**Generalised Einstein relations: limits and scaling**

**Model and conventions**
- Electrons (charge −e, e > 0, mass m) drift in a gas of molecular mass M ≫ m, density N, temperature T.
- z points along the electric force; E is the field's magnitude and v(E) the homogeneous drift speed.
- kT_i = m⟨(c_i − v_i)²⟩ for i = ∥, ⊥.
- Flux = nv − D·∇n, to first order in ∇n.

**Gradient as a field**

The pressure force adds to the electric force:

eE* = eE ẑ − (kT_∥ ∂_z ln n, kT_⊥ ∇_⊥ ln n).

Closure (premise): the local mean velocity is the homogeneous law taken at E*. A transverse increment turns the velocity by δE_⊥/E; a longitudinal one changes its size by (dv/dE)δE. Hence

D_⊥ = (kT_⊥/e) v/E,  D_∥ = (kT_∥/e) dv/dE.

Constant collision rate ν: mean velocity deviations decay as exp(−νt), so D_i = ∫₀^∞⟨u_i(0)u_i(t)⟩dt = kT_i/(mν), where u_i = c_i − v_i. With v = eE/(mν), both relations then hold without the closure.

**Dimensional analysis**

Take elastic collisions with an assumed constant cross section σ, and T_∥ = T_⊥ = T_e. Dimensions allow

D Nσ/√(kT/m) = function of eE/(NσkT) and m/M.

Evaluate the collision rate at the rms speed, ν = Nσ√(3kT_e/m). The balances are

- momentum: eE = mνv
- energy: eEv = (2m/M)ν · (3/2)k(T_e − T)

Eliminating v, with θ = T_e/T:

θ(θ − 1) = s²,  s = √(M/m) eE/(3NσkT),
θ = [1 + √(1 + 4s²)]/2.

One parameter remains. With D₀ = √(kT/3m)/(Nσ):

D_⊥ = D₀√θ,  D_∥ = D₀ θ^(3/2)/(2θ − 1),
r = D_∥/D_⊥ = d ln v/d ln E = ½[1 + 1/√(1 + 4s²)].

**Small s: weak field, dense or warm gas, large σ, smaller M**

- D_⊥ = D₀(1 + s²/2 + …)
- D_∥ = D₀(1 − s²/2 + …)
- r = 1 − s² + …

The leading D₀ scales as √T/(Nσ) and contains neither E nor M. The field's first effect splits the two coefficients symmetrically.

**Large s: strong field, thin or cold gas, small σ, larger M**

- D_⊥ = D₀√s [1 + 1/(4s) + …]
- D_∥ = ½D₀√s [1 + 3/(4s) + …]
- r = ½ + 1/(4s) + …

Here D₀√s = (M/m)^(1/4) √(eE/m)/[3(Nσ)^(3/2)]: T has dropped out, and v ∝ E^(1/2).

For ν ∝ T_e^(q/2) with q > −1, the hot-limit balance kT_e = Mv²/3 gives v ∝ E^(1/(1+q)), so r → 1/(1 + q). Constant rate (q = 0) gives 1; constant σ (q = 1) gives 1/2.

**Crossover**

dD_∥/dθ = 0 gives θ = 3/2, that is s = √3/2. There D_∥ has its minimum, 0.919 D₀, and r = 3/4, midway between its limits. The field is

E_x = (3√3/2) NσkT √(m/M)/e.

D_⊥ and D_∥ are compared here as functions of s, both in units of D₀, for the closure model with constant σ. D_⊥ rises throughout, whereas D_∥ first falls, passes its minimum at the marked s = √3/2 and then rises more slowly than D_⊥.

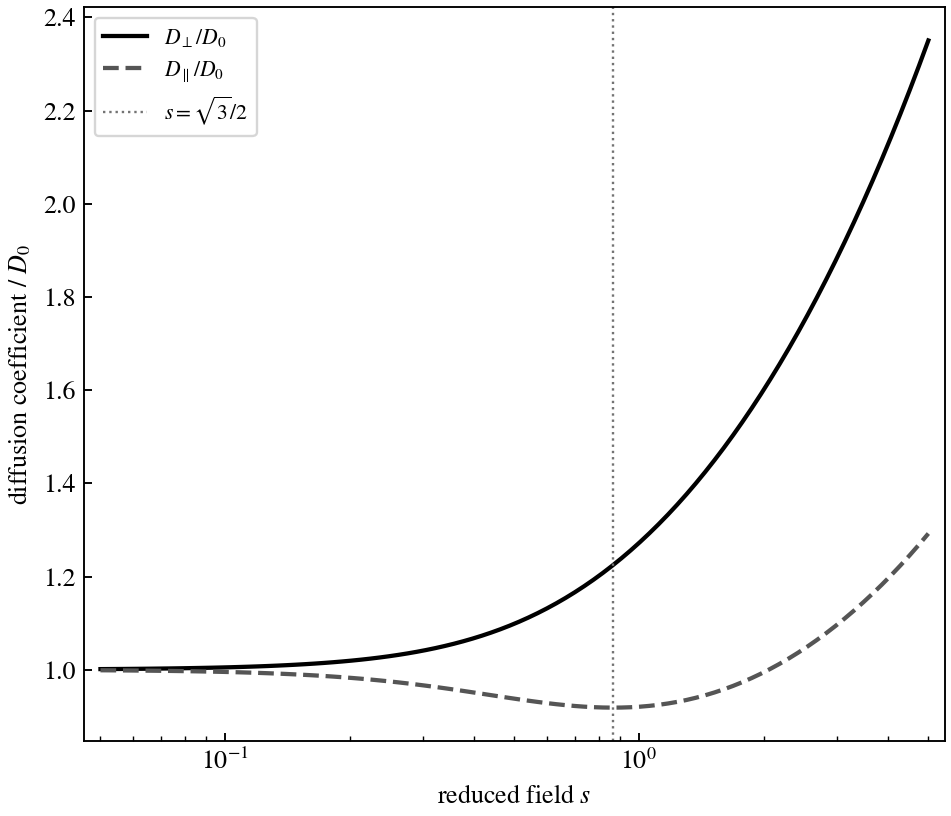

**Kinetic test of the hot limit**

Premises: T = 0, isotropic scattering, f = f₀ + f₁cosϑ. Let ℓ = 1/(Nσ), a = eE/m:

f₁ = −(ℓ/c)(c ∂_z f₀ + a ∂_c f₀)
∂_t f₀ + (c/3)∂_z f₁ + (a/3c²)∂_c(c²f₁) = (m/Mℓc²)∂_c(c⁴f₀).

Zeroth order in ∂_z n: f₀ = ng, g ∝ exp(−x⁴), x = c/w, w⁴ = 4Ma²ℓ²/(3m).

First order: add −(w²/a)gU ∂_z n with ⟨U⟩ = 0, and use ∂_t n = −v∂_z n. Integrating c² times the equation from c = 0 gives

U′ = 2x − 2e^(x⁴)G/x,  G = ∫₀^x (y − by²)e^(−y⁴)dy,  b = ⟨1/x⟩.

The flux (4π/3)∫c³f₁dc yields D_⊥ = ℓ⟨c⟩/3 and, after integration by parts,

r = 1 + 2⟨U/x⟩/⟨x⟩ = 1 − 16∫₀^∞[xG − e^(x⁴)G²/x]dx = 0.491.

This differs from the closure's 1/2 by 1.8 percent. The transverse relation itself is approximate here: eED_⊥/(kT_⊥v) = 3⟨x⟩/(2⟨x²⟩b) = 1.14.

**Numbers: electron swarm in a model N₂ gas**

Given: M = 28.0 amu, T = 300 K, N = 2.5 × 10²² m⁻³. Assumed: σ = 10⁻¹⁹ m², elastic collisions only. The values are the closure model's.

D₀ = 15.6 m²/s; E_x = 0.743 V/m.

| E (V/m) | s | T_e (K) | D_⊥ (m²/s) | D_∥ (m²/s) | r |
|---|---|---|---|---|---|
| 0.1 | 0.117 | 304 | 15.7 | 15.5 | 0.987 |
| 1 | 1.17 | 530 | 20.7 | 14.4 | 0.697 |
| 10 | 11.7 | 3650 | 54.3 | 28.3 | 0.521 |

At fixed T, doubling N and E together leaves s, T_e and r unchanged and halves both diffusion coefficients.